For a rock-salt dielectric with static permittivity $\epsilon_s = 4.5$, the shell model leaves a choice between the nearest-neighbour distance $d$ and the anion's core–shell spring constant $k$. Each curve in Fig. 1a meets the target line at its own distance, the softest anion requiring the most widely spaced lattice. Dividing $d$ by a length $a$, set by the ions alone, merges the three curves (Fig. 1b), so that a single crossing serves every $k$. The reason is that the static polarisability per ion pair is $a^3 + Z^2e^2/R$, where $R$ is the short-range spring constant between the sublattices. At zero pressure and fixed $d/\rho$, $R \propto d^{-3}$. The displacement term therefore grows in step with the cell volume, and only $(a/d)^3$ remains to distinguish one crystal from another.

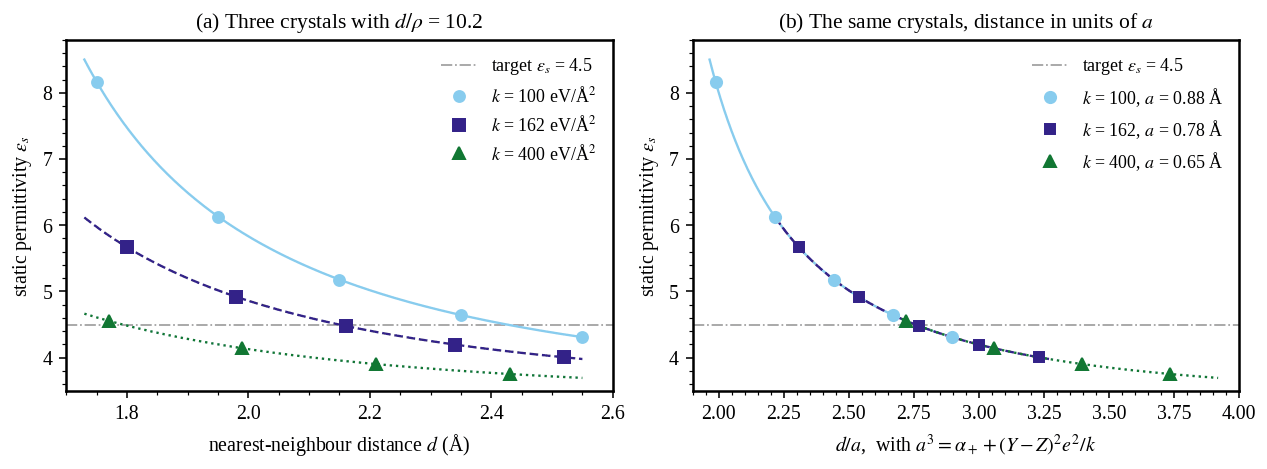

**Figure 1.** Static permittivity of model rock-salt crystals at zero pressure, calculated with a shell model and Clausius–Mossotti local fields. (a) Dependence on $d$ for three values of $k$. (b) The same data against $d/a$, with $k$ in eV/Å². Markers are selected points on the calculated curves; the dash-dotted line is the design target. Fixed parameters: ionic charge $Z = 1.49$, anion shell charge $-Y$ with $Y = 3.43$ (both in units of $e$), cation polarisability $\alpha_+ = 0.14$ Å³, and $d/\rho = 10.2$, where $\rho$ is the decay length of the repulsion; $e^2 = 14.4$ eV Å.

The crossing in Fig. 1b fixes the material once one parameter is prescribed. Suppose that lattice matching demands $d = 2.30$ Å. Dividing this by the abscissa of the crossing gives $a \approx 0.83$ Å, and inverting the definition of $a$ yields $k \approx 120$ eV/Å², between the two softer anions drawn. The tolerance follows from the slope: the squares on either side of the target, at $d/a \approx 2.54$ and 3.00, fall from about 4.9 to 4.2. A 1% excess in $d$ at fixed $k$ and $d/\rho$ thus lowers $\epsilon_s$ by about 0.04, whichever anion is chosen. For an equal absolute error in $d$, however, the soft anion is the safer choice, since its larger $a$ makes the curve in Fig. 1a shallower at the target. These tolerances compare crystals at their own equilibrium distances; they do not describe one crystal under strain, for which $\rho$ would not scale with $d$.

Lower targets soon exhaust this route. As $d/a \to \infty$, the displacement term alone still gives $\epsilon_s \approx 3.34$, so a smaller permittivity requires a change in $d/\rho$, not a stiffer anion or a wider lattice.

Time and hardware: the calculation behind this took 0.02 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
